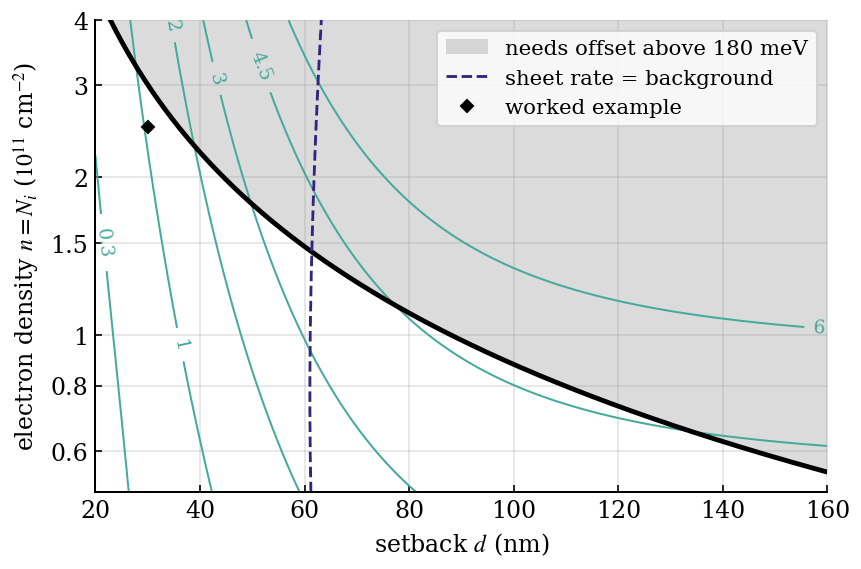

**Figure 1.** Calculated low-temperature electron mobility $\mu$ (green contours, in $10^6\ \mathrm{cm^2/Vs}$) of a strained-Si well between SiGe barriers. The setback $d$ runs from the dopant sheet to the well centre; the electron density $n$ equals the sheet's ion density $N_i$. Scattering by the sheet and by $10^{14}\ \mathrm{cm^{-3}}$ background ions is included, for an ideally thin, linearly screened electron layer. On the dashed line both contribute equally. In the grey region, keeping the donors ionized would need a band offset above the assumed 180 meV. Diamond: reference design.

The best design depends on whether the layer is to have high mobility or high sheet conductivity, $\sigma=en\mu$. At the left of Fig. 1 the contours are steep: distance from the dopants controls the mobility. Towards the right they flatten, because the background ions do not recede with the sheet. Extra distance then gains less and less, but only beyond about 100 nm does a one per cent increase in setback raise the mobility less than a one per cent increase in density. The offset, however, makes density and distance compete, since a longer spacer at the same field has a larger potential drop. The useful designs therefore lie along the black boundary.

For conductivity, we follow this boundary from left to right and multiply density by mobility at each contour. In units of $10^{17}\ \mathrm{V^{-1}s^{-1}}$, $n\mu$ is about 4.5 at the contour for 2, 5.3 at that for 3, and 5.1 where the 4.5 contour is first met. The maximum is broad and lies close to the dashed line, at $d\approx60$ nm. This choice roughly doubles the conductivity of the reference design, although it has fewer electrons.

For mobility, the boundary can be followed further. It meets the 4.5 contour a second time, and between the two crossings the mobility rises only a few per cent above that value. The crossings thus offer nearly the best mobility at two very different setbacks, but the right-hand one has about 40% fewer electrons. We therefore recommend the left-hand crossing, whose setback can be read from the horizontal axis, unless a low density is itself wanted.

These setbacks are starting values for a device whose electrons all come from the dopant sheet. Finite well thickness and exchange lower the sheet-limited mobility of the reference design by about 40% and, at its density, move the equal-scattering setback from 62 to about 53 nm. Interface roughness, also omitted, would reduce the mobility further. A dirtier crystal shifts the balance towards shorter setbacks: with more background ions, the dashed line moves left, and extra distance from the dopants stops paying sooner.